\section*{Inferring the ageing parameters of small transistors from two read-outs}

\textbf{Student.} The sheet gives me five statistics and asks for a time exponent, a step height and a number of defects, each with an error. I see how to get an exponent from two means. I do not see what a correlation coefficient has to do with it.

\textbf{Lecturer.} First fix what the data are. They are made for the exercise and rounded as measurements are. A set of $M=2000$ nominally identical pMOS transistors is held at constant negative gate bias and constant temperature. The permanent part of each transistor's threshold shift, counted positive towards more negative threshold voltage, is read at two stress times $t_1<t_2$. Call the two values $X_1$ and $X_2$. Their sample statistics are these.

\begin{center}
\begin{tabular}{cccc}
\hline
$i$ & time $t_i$ (s) & mean $\bar X_i$ (mV) & standard deviation $s_i$ (mV) \\
\hline
1 & 100 & 3.61 & 3.31 \\
2 & 10000 & 8.97 & 5.17 \\
\hline
\end{tabular}
\end{center}

The sample correlation coefficient of the pairs $(X_1,X_2)$, each pair belonging to one transistor, is $r=0.645$.

The model has three premises. First, defects are created as independent Poisson events, independently in different transistors, with a mean number $N(t)\propto t^n$ that is the same for every transistor. Write $N_i=N(t_i)$. Second, a defect once created stays. Third, each defect adds a step $\eta$ to the shift, and the steps are independent of one another and of the creation times, with a distribution that does not change in time. Angle brackets denote expectation values, and $m_k=\langle\eta^k\rangle$. For now the readings contain neither noise nor a recoverable part.

\textbf{Student.} You have just declared everything independent. Why should there be any correlation?

\textbf{Lecturer.} Because the second reading contains the first. Write $X_2=X_1+Z$, where $Z$ comes from the defects created between $t_1$ and $t_2$. Poisson events in disjoint intervals are independent, so $Z$ is independent of $X_1$, whereas $X_2$ is not.

Both $X_1$ and $Z$ are sums of a Poisson number of steps. Let $S$ be such a sum, with mean number $N$, and let $G(a)=\langle e^{a\eta}\rangle$ exist near $a=0$. With $j$ steps present, $e^{aS}$ has the expectation $G^j$, so
\begin{equation}
\langle e^{aS}\rangle=\sum_{j=0}^{\infty}e^{-N}\frac{N^j}{j!}\,G(a)^j=\exp\bigl[N\bigl(G(a)-1\bigr)\bigr].
\end{equation}
The logarithm generates the cumulants $\kappa_k$ of $S$. Since $G-1=\sum_{k\ge1}m_ka^k/k!$, they are
\begin{equation}
\kappa_k=Nm_k. \label{eq:cum}
\end{equation}
The means and variances of the readings are therefore $\mu_i=N_im_1$ and $\sigma_i^2=N_im_2$. Those of $Z$, called $\mu_Z$ and $\sigma_Z^2$, have $N_2-N_1$ in place of $N_i$. The covariance is
\begin{equation}
\operatorname{Cov}(X_1,X_2)=\operatorname{Var}X_1+\operatorname{Cov}(X_1,Z)=\sigma_1^2, \label{eq:cov}
\end{equation}
and dividing by $\sigma_1\sigma_2$ gives the correlation coefficient
\begin{equation}
\rho=\frac{\sigma_1}{\sigma_2}=\sqrt{\frac{N_1}{N_2}}=\left(\frac{t_1}{t_2}\right)^{n/2}. \label{eq:rho}
\end{equation}

\textbf{Student.} The step distribution has disappeared, and I distrust that. A broad distribution has occasional huge steps, which should scramble the order of the transistors.

\textbf{Lecturer.} A huge step after $t_1$ does lower the correlation. A huge step before $t_1$ enters both readings and raises it. The same $m_2$ multiplies the covariance and both variances, so it cancels. What remains is that $\rho^2$ is the share of the variance at $t_2$ that was already present at $t_1$, and this share equals $N_1/N_2$. The square root is the reason for the exponent $n/2$.

Now invert. With $L=\ln(t_2/t_1)=4.61$, the correlation and the means each give an estimate of the exponent:
\begin{equation}
n_r=-\frac{2\ln r}{L}=0.190,\qquad
n_\mu=\frac{1}{L}\ln\frac{\bar X_2}{\bar X_1}=0.198. \label{eq:n}
\end{equation}
Neither needs the shape of the step distribution.

\textbf{Student.} But the step height must need it. The means and variances contain the products $N_im_1$ and $N_im_2$, and I cannot separate three factors with two products.

\textbf{Lecturer.} Correct, so we add a premise. Assume exponentially distributed steps with mean $\eta_0$, for which $m_k=k!\,\eta_0^k$. Then $\mu_2=N_2\eta_0$ and $\sigma_2^2=2N_2\eta_0^2$, and the estimates are
\begin{equation}
\eta_0=\frac{s_2^2}{2\bar X_2}=1.49\ \mathrm{mV},\qquad
N_2=\frac{2\bar X_2^2}{s_2^2}=6.02. \label{eq:eta}
\end{equation}
It follows that $N_1=N_2\bar X_1/\bar X_2=2.42$. These values belong to the exponential model. If all steps were equal, so that $m_2=m_1^2$, the same data would give a step twice as high and half as many defects. The error bars below use the exponential premise too.

\textbf{Student.} For the error of $r$ I would take $(1-\rho^2)/\sqrt M$, the formula for Gaussian pairs. With so many transistors the central limit theorem should cover me.

\textbf{Lecturer.} It makes the estimate Gaussian for large $M$, but the width of that Gaussian depends on the fourth moments of single transistors. In our model a fraction $e^{-N_1}$, or 8.9 per cent, has no defect at all at $t_1$, so $X_1$ is not Gaussian. We have to derive the width.

Work to first order in the sampling fluctuations, which gives variances to leading order in $1/M$. The error of an estimate is then the average over the sample of some function $\psi$ of one transistor's readings, with $\langle\psi\rangle=0$. Its variance is $\langle\psi^2\rangle/M$. I write $\delta$ for an error and $\Delta$ for a standard error. Introduce standardised variables,
\begin{equation}
u=\frac{X_1-\mu_1}{\sigma_1},\qquad
w=\frac{Z-\mu_Z}{\sigma_Z},\qquad
v=\frac{X_2-\mu_2}{\sigma_2}=\rho u+qw,
\end{equation}
where $q=\sigma_Z/\sigma_2=\sqrt{1-\rho^2}$. All three have zero mean and unit variance, and $u$ and $w$ are independent. By Eq.~\eqref{eq:cum}, a standardised sum $y$ of exponential steps with mean number $N$ has
\begin{equation}
\langle y^3\rangle=\frac{\kappa_3}{\kappa_2^{3/2}}=\frac{3}{\sqrt{2N}},\qquad
\langle y^4\rangle=3+\frac{\kappa_4}{\kappa_2^2}=3+\frac{6}{N}. \label{eq:mom}
\end{equation}
Here $N$ is $N_1=\rho^2N_2$ for $u$, $q^2N_2$ for $w$, and $N_2$ for $v$.

\textbf{Student.} And $r$ is a ratio of three quantities that all fluctuate. Do I add their errors in quadrature?

\textbf{Lecturer.} No, they come from the same transistors, so add their functions $\psi$ before squaring. The sample covariance, in units of $\sigma_1\sigma_2$, has the function $uv-\rho$. The relative errors of $s_1^2$ and $s_2^2$ have $u^2-1$ and $v^2-1$. Centring on the sample means in place of the true means changes these at second order. Since $r$ is the covariance divided by the square roots of the variances,
\begin{equation}
\psi_r=uv-\frac{\rho}{2}\,(u^2+v^2)=q^3uw+\frac{\rho q^2}{2}\,(u^2-w^2). \label{eq:psir}
\end{equation}
In the square of the last form the cross term averages to zero, because each of its parts contains a lone factor $u$ or $w$. With Eq.~\eqref{eq:mom},
\begin{equation}
M(\Delta r)^2=q^6+\frac{\rho^2q^4}{4}\left(4+\frac{6}{\rho^2N_2}+\frac{6}{q^2N_2}\right)=q^4+\frac{3q^2}{2N_2}. \label{eq:dr}
\end{equation}
Your Gaussian formula is the limit $N_2\to\infty$. Increasing $M$ reduces both terms alike and does not remove the second.

In all error formulas I insert $\rho^2=\bar X_1/\bar X_2$ and the fitted $N_1$ and $N_2$. Then $\Delta r=0.0159$, where your formula gives $0.0134$. Equation~\eqref{eq:n} turns this into an error of the exponent through $\delta n_r=-2\,\delta r/(\rho L)$:
\begin{equation}
(\Delta n_r)^2=\frac{1}{ML^2}\left(\frac{4q^4}{\rho^2}+\frac{6q^2}{N_1}\right),\qquad \Delta n_r=0.0109. \label{eq:dnr}
\end{equation}

\textbf{Student.} And the exponent from the means?

\textbf{Lecturer.} Use $\sigma_i/\mu_i=\sqrt{2/N_i}$. The error of $\ln(\bar X_2/\bar X_1)$ has the function
\begin{equation}
\psi_\mu=\sqrt{\frac{2}{N_2}}\,v-\sqrt{\frac{2}{N_1}}\,u=\sqrt{\frac{2}{N_1}}\;q\,(\rho w-qu). \label{eq:psim}
\end{equation}
The last bracket has unit variance, so
\begin{equation}
(\Delta n_\mu)^2=\frac{2q^2}{ML^2N_1},\qquad \Delta n_\mu=0.0034. \label{eq:dnm}
\end{equation}
Equation~\eqref{eq:eta} is treated in the same way. The function for $\ln\eta_0$ is $v^2-1-\sqrt{2/N_2}\,v$, and that for $\ln N_2$ is $2\sqrt{2/N_2}\,v-(v^2-1)$. Their mean squares are $2+(6+2-6)/N_2$ and $2+(6+8-12)/N_2$, the three numbers in each bracket coming from the fourth, second and third moments of $v$. The two are equal:
\begin{equation}
\frac{\Delta\eta_0}{\eta_0}=\frac{\Delta N_2}{N_2}=\sqrt{\frac{2}{M}\left(1+\frac{1}{N_2}\right)}.
\end{equation}
Thus $\eta_0=(1.49\pm0.05)$~mV and $N_2=6.02\pm0.21$.

\textbf{Student.} The data are also rounded. Does that matter for the exponents?

\textbf{Lecturer.} Rounding moves $r$ by at most $0.0005$ and each mean by at most $0.005$~mV. The first-order bounds are $2|\delta r|/(rL)=0.0003$ for $n_r$ and $(|\delta\bar X_1|/\bar X_1+|\delta\bar X_2|/\bar X_2)/L=0.0004$ for $n_\mu$. Each is less than a fifth of the corresponding standard error.

\textbf{Student.} Then I return to my complaint. The error of $n_r$ is 3.2 times that of $n_\mu$. Why should I bother with the correlation?

\textbf{Lecturer.} Because the means cannot tell more defects from larger steps. Suppose that the steps made after $t_1$ were scaled by a factor $f$, with the other premises kept. Then $\mu_Z$ gains a factor $f$ and $\sigma_Z^2$ a factor $f^2$. Equation~\eqref{eq:cov} still holds, so $\rho=\sigma_1/\sigma_2$ and
\begin{equation}
\frac{\mu_2}{\mu_1}-1=f\,\frac{N_2-N_1}{N_1},\qquad
\frac{1}{\rho^2}-1=f^2\,\frac{N_2-N_1}{N_1}. \label{eq:f}
\end{equation}
The two exponents would differ unless $f=1$. Their agreement is a test of the third premise.

To judge their difference we need their covariance. Multiply Eqs.~\eqref{eq:psir} and \eqref{eq:psim}. The terms that survive averaging contain $\langle u^3\rangle$ or $\langle w^3\rangle=(\rho/q)\langle u^3\rangle$, and
\begin{equation}
\langle\psi_r\psi_\mu\rangle=-\frac{\rho q^3}{2}\sqrt{\frac{2}{N_1}}\,\bigl(q\langle u^3\rangle+\rho\langle w^3\rangle\bigr)=-\frac{3\rho q^2}{2N_1}.
\end{equation}
Multiplication by $-2/(\rho L^2M)$ gives $\operatorname{Cov}(n_r,n_\mu)=3q^2/(ML^2N_1)$. Subtract twice this from the sum of the variances in Eqs.~\eqref{eq:dnr} and \eqref{eq:dnm}:
\begin{equation}
\bigl[\Delta(n_r-n_\mu)\bigr]^2=\frac{1}{ML^2}\left(\frac{4q^4}{\rho^2}+\frac{2q^2}{N_1}\right).
\end{equation}
The data give $n_r-n_\mu=-0.0072\pm0.0098$, within one standard error of zero.

We can express this through $f$. The ratio of the two relations in Eq.~\eqref{eq:f} gives the estimate $f=(e^{n_rL}-1)/(e^{n_\mu L}-1)$. The derivative of $\ln(e^{nL}-1)$ with respect to $n$ is $L/q^2$, so at $f=1$ the standard error is $L\,\Delta(n_r-n_\mu)/q^2$. The result is $f=0.945\pm0.075$.

\textbf{Student.} I doubt the first premise more than the third. Perhaps some transistors simply age faster than others. That would correlate the readings as well.

\textbf{Lecturer.} It would, and the data can test it. Five statistics less three parameters leave two constraints. We have used $\rho^2=\mu_1/\mu_2$, and the other is Eq.~\eqref{eq:cov}. Return to $f=1$, and give each transistor its own mean number $\Lambda N(t)$, where $\Lambda$ is constant in time and varies between transistors with mean 1 and variance $c^2$. At fixed $\Lambda$, the quantities $X_1$ and $Z$ are independent, with means $\Lambda\mu_1$ and $\Lambda\mu_Z$. Averaging their product over $\Lambda$ gives $(1+c^2)\mu_1\mu_Z$, so
\begin{equation}
\operatorname{Cov}(X_1,Z)=c^2\mu_1\mu_Z.
\end{equation}
An early shift would now predict the later increment. Since this covariance equals $\operatorname{Cov}(X_1,X_2)-\sigma_1^2$, the estimate is
\begin{equation}
\widehat{c^2}=\frac{r s_1s_2-s_1^2}{\bar X_1(\bar X_2-\bar X_1)}. \label{eq:c}
\end{equation}
At $c=0$ the numerator has zero expectation, so errors in the denominator drop out at first order. The numerator has the function $\sigma_1\sigma_Z\,uw$, whence
\begin{equation}
\Delta\widehat{c^2}=\frac{\sigma_1\sigma_Z}{\mu_1\mu_Z\sqrt M}=\frac{2}{\sqrt{MN_1(N_2-N_1)}}.
\end{equation}
We find $\widehat{c^2}=0.004\pm0.015$, again within one standard error of zero. That does not prove the rates equal. It takes a relative spread $c$ of 17 per cent to move the expected estimate by two of these standard errors.

\textbf{Student.} You have also left out the noise of the instrument. Noise should wash out the correlation, and hurt most at $t_1$, where the spread is smaller.

\textbf{Lecturer.} Let us calculate it. Each transistor is read three times: before stress, at $t_1$ and at $t_2$. Give the readings errors of zero mean and variance $\epsilon^2$, independent of one another and of the ageing. Both shifts are differences from the same initial reading. Each variance therefore gains $2\epsilon^2$, and the covariance gains $\epsilon^2$. The correlation becomes
\begin{equation}
\rho'=\frac{\sigma_1^2+\epsilon^2}{\sqrt{(\sigma_1^2+2\epsilon^2)(\sigma_2^2+2\epsilon^2)}},\qquad
\ln\frac{\rho'}{\rho}=-\frac{\epsilon^2}{\sigma_2^2}+O(\epsilon^4).
\end{equation}
The terms in $\epsilon^2/\sigma_1^2$, which you feared, cancel between numerator and denominator.

To first order in $\epsilon^2$, the noise raises $n_r$ by $2\epsilon^2/(L\sigma_2^2)$ and $\eta_0$ by the fraction $2\epsilon^2/\sigma_2^2$. It lowers the estimate in Eq.~\eqref{eq:c} by $\epsilon^2/(\mu_1\mu_Z)$, and it leaves the expected means unchanged. For an assumed $\epsilon=0.3$~mV the three biases are $0.0015$, $0.67$ per cent and $0.0047$. Each is smaller than the corresponding standard error here. Unlike the standard errors, they do not fall as $M$ grows.

\textbf{Student.} Equation~\eqref{eq:dnr} has $L^2$ in the denominator. Could I not shrink the error at will by taking the first reading earlier?

\textbf{Lecturer.} No, because $\rho$ and $N_1$ shrink too. Hold $t_2$, and hence $N_2$, fixed, and put $\xi=nL$, so that $\rho^2=e^{-\xi}$ and $N_1=N_2e^{-\xi}$. Then
\begin{equation}
(\Delta n_r)^2=\frac{n^2}{M}\,\frac{16\sinh^2(\xi/2)+6(e^\xi-1)/N_2}{\xi^2}.
\end{equation}
The second fraction diverges as $6/(N_2\xi)$ for small $\xi$, when few defects arrive between the readings. It also diverges for large $\xi$, when few are present at the first reading. For our $N_2$ its minimum lies at $\xi=1.0$, which with $n=n_\mu$ means $t_2/t_1=160$. Moving there would reduce the present error by less than one per cent.

The plot below shows $\Delta n_r$ and $\Delta n_\mu$ against $\xi$ for fixed $M=2000$, $N_2=6.02$ and $n=0.198$, with points for our read-outs at $\xi=0.91$. Both errors pass through a broad minimum, and the means give the more precise exponent throughout. Your Gaussian formula always lies below the full $\Delta n_r$ and misses its rise at small $\xi$ altogether.

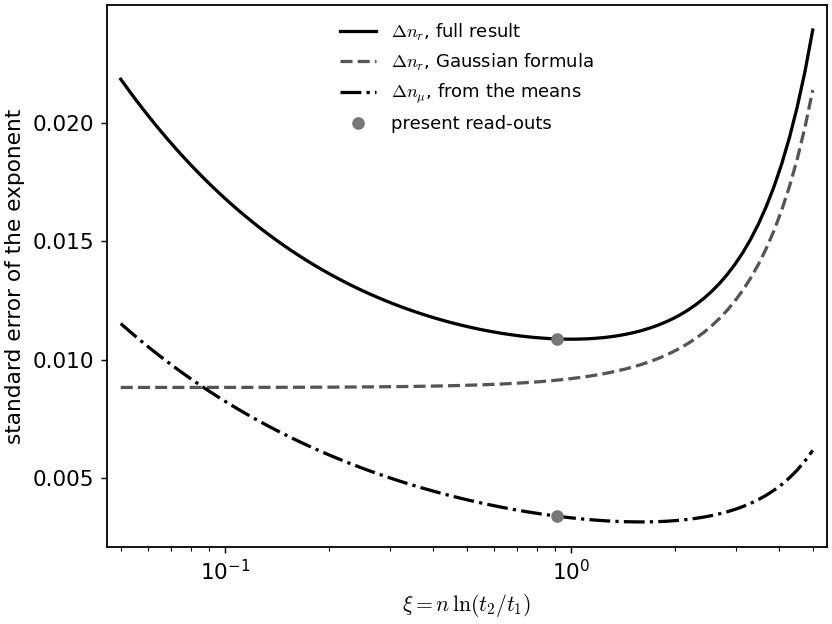

\textbf{Student.} One more objection. Two times cannot show that the growth is a power law.

\textbf{Lecturer.} They cannot. The relation $\rho^2=N_1/N_2$ holds for any increasing $N(t)$, so neither test examines the form of that function. The data fix the mean slope of $\ln N$ against $\ln t$ between $t_1$ and $t_2$. A projection rests on the premise that the same power law continues.

Take that premise up to $t_3=3 \times 10^{8}$~s, use the more precise estimate $n=n_\mu=0.1976\pm0.0034$, and write $L'=\ln(t_3/t_2)$. The projected mean is $\mu_3=\bar X_2e^{nL'}$. The errors of $\bar X_2$ and $n_\mu$ are uncorrelated, because $\langle v(\rho w-qu)\rangle=\rho q-q\rho=0$. Hence
\begin{equation}
\left(\frac{\Delta\mu_3}{\mu_3}\right)^2=\frac{2}{MN_2}+(L'\,\Delta n_\mu)^2,
\end{equation}
and $\mu_3=(68.8\pm2.6)$~mV.

\textbf{Student.} Then a bad transistor with $20$~mV at $t_2$ scales by the same factor and ends at $153$~mV.

\textbf{Lecturer.} If every transistor followed its own fixed multiple of the mean curve, the correlation between any two times would be 1, and the sheet says $0.645$. In our model the future increment is independent of the present shift. The transistor keeps its excess over the mean as a fixed number of millivolts:
\begin{equation}
\langle X_3\mid X_2\rangle=X_2+\mu_3-\mu_2,\qquad
\operatorname{Var}(X_3\mid X_2)=2\eta_0(\mu_3-\mu_2),
\end{equation}
where $X_3$ is the shift at $t_3$. With the fitted parameters, your transistor is expected at $80$~mV, with a standard deviation of $13$~mV from the defects still to come.

Equation~\eqref{eq:rho}, applied to $t_2$ and $t_3$, says how much the last reading reveals about the final shift:
\begin{equation}
\rho_{23}=\left(\frac{t_2}{t_3}\right)^{n/2}=0.361,\qquad
\Delta\rho_{23}=\frac{L'}{2}\,\rho_{23}\,\Delta n_\mu=0.006.
\end{equation}
The reading at $t_2$ accounts for the share $\rho_{23}^2$, or 13 per cent, of the variance at $t_3$. The remaining 87 per cent comes from defects that do not yet exist at $t_2$.